## Appendix: Response of the self-trapping barrier of an exciton in a gate oxide

### Model and conventions

A model exciton moves in a wide-gap gate oxide, treated as an unbounded, elastically isotropic continuum at rest. Its internal state is frozen, and its centre of mass has translational mass $M$ and a real wave function $\psi$ with $\int\psi^2\,d^3r=1$. It couples to the local dilation $\Delta$ through a deformation potential $C$; coupling to polar modes is left out. The displacement field is irrotational, so $K$ denotes the longitudinal elastic modulus. Energies are counted from the band bottom of the undeformed oxide:

$$E[\psi,\Delta]=\frac{\hbar^2}{2M}\int|\nabla\psi|^2d^3r+C\int\Delta\,\psi^2d^3r+\frac K2\int\Delta^2d^3r .$$

Minimising over $\Delta$ gives $\Delta=-C\psi^2/K$ and

$$E[\psi]=T-V,\qquad T=t\int|\nabla\psi|^2d^3r,\qquad V=E_p\int\psi^4d^3r,$$

with $t=\hbar^2/2M$ and $2E_p=C^2/K$. Here $t$ is an energy times an area, and $E_p$ an energy times a volume.

### The barrier

Compressing $\psi$ by a factor $\lambda$ at fixed norm gives $E(\lambda)=T\lambda^2-V\lambda^3$. This has its maximum at $\lambda_*=(2/3)(T/V)$, with height $B=T\lambda_*^2/3\propto T^3/V^2$. Let $W$ be the smallest $B$ over all $\psi$.

A path from the extended state ($T\to0$) to a state of negative energy starts with $\lambda_*>1$, because $\lambda_*^2/3=B/T\ge W/T$, and ends with $V>T$, so that $\lambda_*<1$. It therefore crosses $\lambda_*=1$, where $E=B\ge W$. Hence $W$ is the barrier.

At the saddle $T/3=V/2=W$, and the stationarity condition reads

$$-t\nabla^2\psi-2E_p\psi^3=-W\psi .$$

Setting $\psi(\mathbf r)=\sqrt{W/2E_p}\;Q(\mathbf r/\ell)$ with $\ell=\sqrt{t/W}$ turns it into $\nabla^2Q-Q+Q^3=0$. By Weinstein's theorem the minimiser is the positive radial ground state $Q$. With $N=\int Q^2d^3\rho$, where $\rho=r/\ell$, normalisation gives

$$W=\frac{N^2t^3}{4E_p^2}=\frac{N^2}{8}\,\frac{\hbar^6K^2}{M^3C^4},\qquad \ell=\frac{2E_p}{Nt}=\frac{2MC^2}{N\hbar^2K}.$$

To find $N$, write $\rho Q=\tanh2\rho\,\sqrt{\operatorname{sech}2\rho}\,(c_0+c_1z+c_2z^2)$ with $z=\tanh^22\rho$. Solving the equation projected on these three functions, and inserting the profile in $B$, gives $N\approx$ 18.9. The prefactors are $N^2/4\approx$ 89.3 and $N^2/8\approx$ 44.6.

### Question

The assumed parameters are $M=$ 3 free-electron masses, $C=$ 10 eV and $K=$ 0.6 eV/Å$^3$. They give $W=$ 26.3 meV and $\ell=$ 6.94 Å. How do the barrier and the size of the barrier state respond if, one at a time,

1. $M$ is multiplied by 1.2;
2. $K$ is multiplied by 0.8;
3. $C$ is multiplied by 0.9;
4. the mass along the $x$ axis alone is multiplied by 2?

### Answer by reasoning

Localisation costs $T\lambda^2$ and gains $V\lambda^3$.

1. A heavier exciton pays less kinetic energy for the same gain. The barrier falls, and the maximum moves to smaller $\lambda$: the barrier state widens.
2. A softer oxide relaxes more under the same exciton. The gain grows, so the barrier again falls and its state widens.
3. A weaker coupling reduces the gain. The exciton must be compressed further before relaxation wins, so the barrier rises and its state shrinks.
4. A larger mass along one axis lowers $T$ for every $\psi$, so the barrier falls.

For small changes the sizes follow from

$$\frac{dW}{W}=-3\frac{dM}{M}+2\frac{dK}{K}-4\frac{dC}{C}.$$

For equal relative changes, the coupling acts most strongly and the stiffness least.

### Answer by calculation

The first three changes multiply $W$ by the cube of the inverse mass factor, the square of the stiffness factor and the inverse fourth power of the coupling factor.

For the fourth, let $t_i=\hbar^2/2M_i$ and $\bar t=(t_xt_yt_z)^{1/3}$. The substitution $x_i=\xi_i\sqrt{t_i/\bar t}$ preserves volume, and so preserves the norm and $V$, while $T$ becomes isotropic with coefficient $\bar t$. Therefore

$$W=\frac{N^2t_xt_yt_z}{4E_p^2},\qquad \ell_i=\sqrt{t_i/W}.$$

| Change | $W$ (meV) | Change of $W$ (%) | $\ell$ (Å) |
|---|---|---|---|
| none | 26.3 | 0 | 6.94 |
| 1. heavier exciton | 15.2 | −42.1 | 8.33 |
| 2. softer oxide | 16.9 | −36.0 | 8.68 |
| 3. weaker coupling | 40.1 | 52.4 | 5.63 |
| 4. heavier along $x$ | 13.2 | −50.0 | 6.94 along $x$; 9.82 along $y$, $z$ |

The signs agree with the reasoning. In the fourth case the extent along $x$ stays the same, because $\ell_x^2=t_x/W\propto1/(t_yt_z)$ does not contain the mass along $x$. The state widens along the other two axes instead.

How do the first three changes shift the height of the barrier and the size of its state together? The plot shows $E(\lambda)$ when the barrier state of the unchanged system is compressed by $\lambda$, for the assumed parameters and with $M$ multiplied by 1.2, $K$ by 0.8 or $C$ by 0.9, one at a time. For the heavier exciton and the softer oxide the maximum is lower and lies at smaller $\lambda$, which means a wider state; for the weaker coupling it is higher and lies at larger $\lambda$.

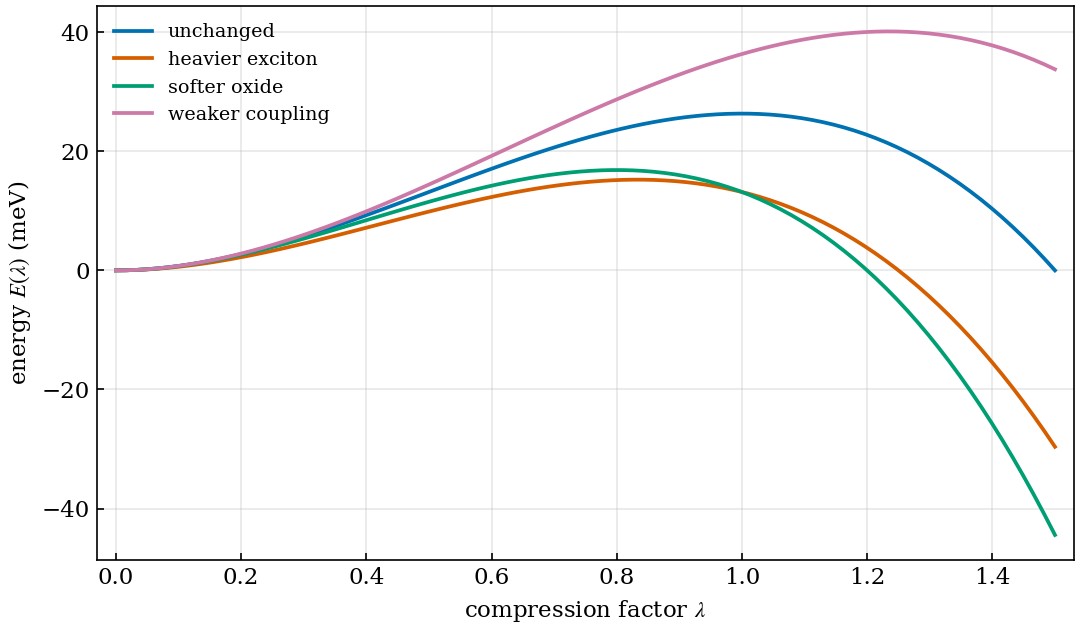

Since $K$ and $C$ enter both $W$ and $\ell$ through $K/C^2$ alone, the third change can be undone by a softer oxide: multiplying $K$ by 0.810 as well restores both the height and the size of the barrier state.